Student: You want me to find two anisotropy constants of a thin film from its resonance. One film, one frequency, two unknowns. How can that work?

Lecturer: By measuring twice, with the field along the film normal and with the field in the film plane. Let θ be the angle between the magnetisation and the normal z, and write the anisotropy energy per volume as

E_a = K1 sin²θ + K2 sin⁴θ.   (1)

The magnetisation has fixed magnitude Ms and the same direction m everywhere, with |m| = 1. The applied field is H, and B = μ0H. The claims for a film saturated along the field are

normal field:   ω = γ (B + 2K1/Ms),   (2)
in-plane field:   ω² = γ² B [B − 2(K1 + 2K2)/Ms].   (3)

Here ω is the angular frequency and γ = gμB/ħ is positive, with the same g for both field directions.

Student: Where is the demagnetising field? A film magnetised along its normal surely has one.

Lecturer: It sits in K1. For a uniformly magnetised film of unlimited lateral size the demagnetising energy density is ½μ0Ms² cos²θ. That equals a constant minus ½μ0Ms² sin²θ. If the two interfaces together contribute an areal energy Ks sin²θ and the film thickness is d, then

K1 = Ks/d − ½μ0Ms².   (4)

A positive Ks favours the normal. Since the shape energy is already in K1, B must not be reduced by a demagnetising field a second time.

Student: And "saturated" means what, in a formula?

Lecturer: That m along the field is a stable equilibrium, a local minimum of the energy. For the normal field this requires B > −2K1/Ms. For the in-plane field it requires B > 0 and B > 2(K1 + 2K2)/Ms. Under these conditions both derivations give a real, nonzero frequency.

Student: That is stability against small tilts. The energy could have a deeper minimum far away.

Lecturer: For K2 ≥ 0 it has none. Take the normal field and compare a tilted state with the aligned one:

ΔE = K1 sin²θ + K2 sin⁴θ + MsB(1 − cos θ).

Because 1 − cos θ = sin²θ/(1 + cos θ), and 1 + cos θ is at most 2, the last term is at least ½MsB sin²θ. Hence

ΔE ≥ sin²θ [K1 + ½MsB + K2 sin²θ],

which is positive for every tilt with sin θ ≠ 0 once B > −2K1/Ms. At θ = π the energy difference is 2MsB, also positive for B > 0.

For the in-plane field let s = cos θ be the normal component of m. The anisotropy energy changes by −(K1 + 2K2)s² + K2s⁴. The Zeeman energy rises by at least MsB[1 − √(1 − s²)], which is at least ½MsBs². The sum is again positive for s ≠ 0 under the stated condition. For s = 0 the Zeeman term alone is positive unless m lies along the field.

Student: Fine. Derive the frequencies.

FIRST DERIVATION: LINEARISED TORQUE

Lecturer: Start from the undamped Landau–Lifshitz equation,

dm/dt = −γ m × B_eff,   B_eff = −(1/Ms) ∂E/∂m,   (5)

where E is the anisotropy energy plus the Zeeman energy −Ms B·m. With sin²θ = 1 − mz², equation (1) gives

E_a = K1(1 − mz²) + K2(1 − mz²)².

Differentiating,

B_eff = B + ẑ [2K1 mz + 4K2 mz(1 − mz²)]/Ms.   (6)

Student: You differentiated with respect to mz as if mx and my were free. But m has unit length.

Lecturer: Using the constraint to rewrite E changes B_eff by a vector parallel to m. The cross product in (5) removes that vector, so the motion is unchanged.

Now put the field along z and let mx and my be small. Then mz = 1 to first order, because its deviation from 1 is quadratic in mx and my. The K2 term in (6) contains 1 − mz², which is quadratic too. What remains is

B_eff = ẑ (B + 2K1/Ms).

Equation (5) becomes

dmx/dt = −γ (B + 2K1/Ms) my,
dmy/dt = +γ (B + 2K1/Ms) mx.

Differentiate the first line once more and insert the second:

d²mx/dt² = −γ² (B + 2K1/Ms)² mx.

With B + 2K1/Ms > 0 this is an oscillation at the frequency (2).

Student: So K2 is invisible there. Why should it show up in the plane, if it multiplies a fourth power?

Lecturer: A fourth power of sin θ, which is 1 in the plane. In terms of the small quantity mz,

sin⁴θ = (1 − mz²)² = 1 − 2mz² + mz⁴,

and this has a quadratic term. Put the field along x, so that mx = 1 to first order while my and mz are small. Equation (6) then reads

B_eff = (B, 0, b mz),   b = (2K1 + 4K2)/Ms.

Work out the cross product to first order:

m × B_eff = (0, (B − b) mz, −B my).

Therefore

dmy/dt = −γ (B − b) mz,
dmz/dt = +γ B my.   (7)

Differentiating the second line and inserting the first gives

d²mz/dt² = −γ² B (B − b) mz.

So ω² = γ²B(B − b), which is (3).

Student: Normal field, one bracket. In-plane field, a product of two. Did you lose a symmetry?

Lecturer: The film did. Around the normal, all tilts cost the same energy. Around an in-plane direction, a tilt within the plane works against B alone, and a tilt out of the plane works against B − b. The orbit becomes an ellipse. If my = Y cos ωt, the second line of (7) gives mz = (γB/ω) Y sin ωt, so the ratio of the out-of-plane to the in-plane amplitude is

γB/ω = √[B/(B − b)].   (8)

For b < 0 this ratio is below 1, and the orbit is flattened towards the film plane.

SECOND DERIVATION: AREAS ENCLOSED BY ENERGY CONTOURS

Student: I could have made the same sign error twice in that algebra. Give me a route that does not touch the torque equation.

Lecturer: Then use Hamilton's equations. Let φ be the azimuth of m about z, and u = cos θ. A film of volume V has the moment component MsVu along z. For electrons with γ > 0 the angular momentum is opposite to the moment, so its z component is

ℓ = −MsVu/γ.

This component is canonically conjugate to φ. With the Hamiltonian VE(φ, u), Hamilton's equations dφ/dt = ∂(VE)/∂ℓ and dℓ/dt = −∂(VE)/∂φ become

dφ/dt = −(γ/Ms) ∂E/∂u,
du/dt = +(γ/Ms) ∂E/∂φ.   (9)

Energy is conserved, so a state moves along a contour of constant E in the (φ, u) plane. By (9) its speed in that plane is (γ/Ms)|∇E|. Going once around a closed contour takes the time

T = (Ms/γ) ∮ dl/|∇E|.

Student: And now an ugly line integral.

Lecturer: It is an area. Two contours with energies E and E + dE are a distance dE/|∇E| apart. The strip between them has the area dA = dE ∮ dl/|∇E|. The same integral appears, hence

T = (Ms/γ) dA/dE,   ω = 2πγ/(Ms dA/dE).   (10)

Here A is the area between the energy minimum and the contour. It is also the solid angle swept out by m, since the area element on the unit sphere is dφ du.

For the normal field the energy depends on u alone:

E = K1(1 − u²) + K2(1 − u²)² − MsBu.

The contours are lines of constant u, closed because φ = 2π is the same direction as φ = 0. The minimum is at u = 1, so A = 2π(1 − u), and dA/dE = −2π/(dE/du). Equation (10) gives

ω = −(γ/Ms) dE/du = γ [B + 2K1u/Ms + 4K2u(1 − u²)/Ms].   (11)

For a vanishing cone, u → 1, this is (2).

Student: But (11) does contain K2. You told me it was invisible.

Lecturer: Invisible in the limit of small amplitude. With u = cos θ and a small cone angle θ, expanding (11) to second order gives

ω = γ [B + 2K1/Ms + θ²(4K2 − K1)/Ms].

K2 enters with θ², so it drops out of the linear resonance.

Now the in-plane field, along φ = 0:

E = K1(1 − u²) + K2(1 − u²)² − MsB √(1 − u²) cos φ.

The minimum is at u = 0, φ = 0. To second order the energy above the minimum is

ε = ½ p u² + ½ q φ²,   p = MsB − 2K1 − 4K2,   q = MsB.

Student: Check p for me. I get −K1 from the first term.

Lecturer: You get −K1u² from the first term, −2K2u² from the second, and +½MsBu² from the square root. Their sum is ½pu², so each coefficient doubles when you read off p.

The contour is an ellipse with semi-axes √(2ε/p) and √(2ε/q). Its area is

A = π √(2ε/p) √(2ε/q) = 2πε/√(pq).

The energy is even in u and in φ, so the neglected terms are of fourth order. They change A by a term of order ε², which contributes nothing to dA/dε as ε → 0. Equation (10) then gives

ω = (γ/Ms) √(pq),

and squaring it,

ω² = (γ²/Ms²) MsB (MsB − 2K1 − 4K2) = γ² B [B − 2(K1 + 2K2)/Ms].

That is (3) again.

FROM TWO FITS TO TWO CONSTANTS

Student: Then tell me what I plot. I don't want to fit a square root.

Lecturer: You can fit straight lines. Define two offset fields,

B⊥ = −2K1/Ms,   B∥ = −2(K1 + 2K2)/Ms.

For the normal field, ω = γ(B − B⊥): plot ω against B. The slope is γ and the line meets the field axis at B⊥. For the in-plane field, ω²/B = γ²(B + B∥): plot ω²/B against B. The slope is γ² and the line meets the field axis at −B∥. Then

K1 = −MsB⊥/2,   K2 = Ms(B⊥ − B∥)/4.   (12)

Student: So the resonance gives me both constants with no other measurement?

Lecturer: It gives K1/Ms and K2/Ms. You must supply Ms to turn them into energies per volume.

Take a model permalloy film with weak interface anisotropy. Its parameters are all assumed: Ms = 8 × 10⁵ A/m, d = 5 nm, Ks = 2 × 10⁻⁴ J/m², K2 = 10⁴ J/m³ and g = 2.1. The interface term Ks/d is 40000 J/m³, and the shape term ½μ0Ms² is 4.02 × 10⁵ J/m³. "Weak" means here that the first is smaller than the second. By (4), K1 = −3.62 × 10⁵ J/m³.

Equations (2) and (3) give these frequencies f = ω/2π for the model:

normal field, B = 1.2 T:   f = 8.6616 GHz
normal field, B = 1.6 T:   f = 20.418 GHz
in-plane field, B = 0.1 T:   f = 9.0845 GHz
in-plane field, B = 0.3 T:   f = 17.304 GHz

The line through the two normal-field points has the slope γ/2π = 29.39 GHz/T and gives B⊥ = 0.9053 T. Both normal fields lie above B⊥, so the film is saturated there. The line through the two in-plane values of f²/B gives B∥ = 0.8553 T. Equation (12) returns K1 = −3.62 × 10⁵ J/m³ and K2 = 10000 J/m³, the values put in.

With the field along the normal, the frequency leaves zero at B⊥ and then rises along a straight line. The plot shows f against B for both field directions, with Ms, d, Ks, K2 and g fixed at the values of the model film and the four frequencies above marked as points. Below B⊥ the normal-field curve stays at zero because the magnetisation rests at a tilted minimum, where dE/du = 0 and (11) gives ω = 0.

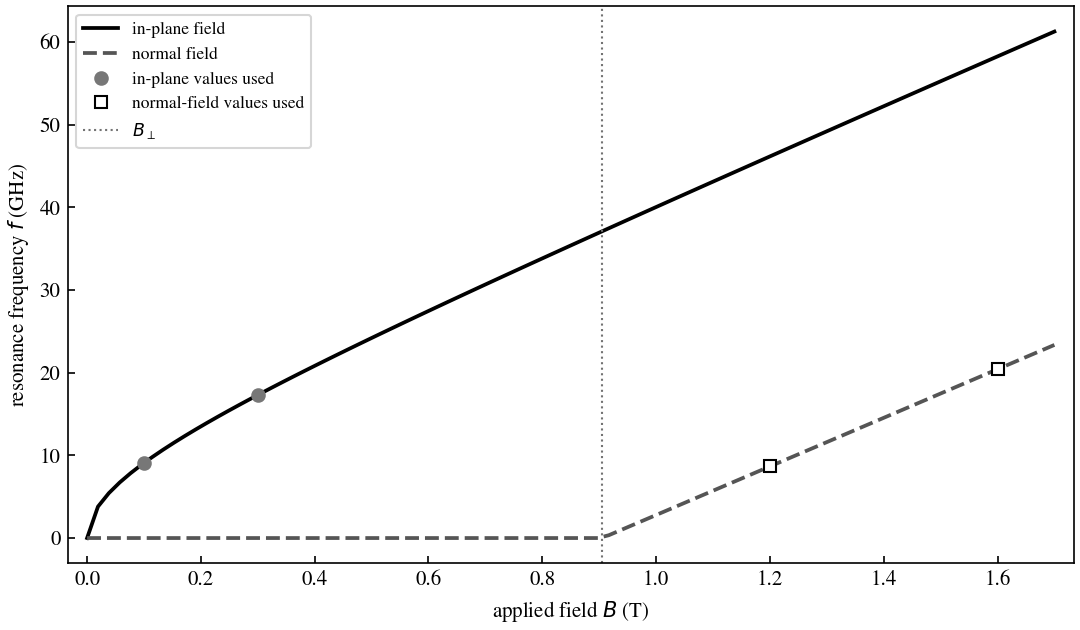

Student: The two offsets are close. Suppose I skip the normal field, set K2 = 0 and read K1 from the plane.

Lecturer: Then what you call K1 is really K1 + 2K2. Add the shape term to isolate the interface part, and you get Ks/d + 2K2 = 60000 J/m³ in place of 40000 J/m³. The small constant K2 competes with the small interface term, since the large shape term has been subtracted.

Student: That subtraction worries me. So does the difference of offsets.

Lecturer: Put numbers on both worries. Let each offset carry an assumed error of 5 mT, with opposite signs as the worst case. By (12), K2 shifts by Ms/2 times that error, which is 2000 J/m³, or 20 % of K2.

For the interface term, combine (4) and (12):

Ks/d = Ms(μ0Ms − B⊥)/2.

Its derivative with respect to Ms at fixed B⊥ is μ0Ms − B⊥/2. An assumed error of 1 % in Ms therefore shifts Ks/d, to first order, by 4420 J/m³, or 11 % of its value. The relative error is larger than that of Ms because of the subtraction.

WHAT EACH ROUTE ASSUMES

Student: Last objection. Are these really two derivations, or one in two costumes?

Lecturer: They share the physical model: the energy (1), uniform magnetisation of fixed magnitude, the thin-film shape term in (4), no further anisotropy within the plane, one g for both directions, no damping, and a stable state along the field. If that model is wrong, both routes are wrong together.

They differ in the law of motion they start from and in the mathematics. The first route assumes the torque equation (5) and small transverse components of m, so that the equations become linear. It delivers the sense of rotation and the ellipticity (8) along with the frequency.

The second route assumes that the moment is proportional to an angular momentum whose z component is conjugate to φ, and that the energy contours around the minimum are closed. It obtains the period from an area, without solving for the motion. For the normal field it needs no small amplitude, which is how (11) came out for a finite cone. For the in-plane field it uses the small-amplitude limit when the contour is replaced by an ellipse.

Student: So an algebra slip in one would be exposed by the other, but a missing energy term would not.

Lecturer: Yes. A missing term enters both routes through the same E. Agreement between them tests the step from the energy to the frequency, and leaves the choice of energy as a premise.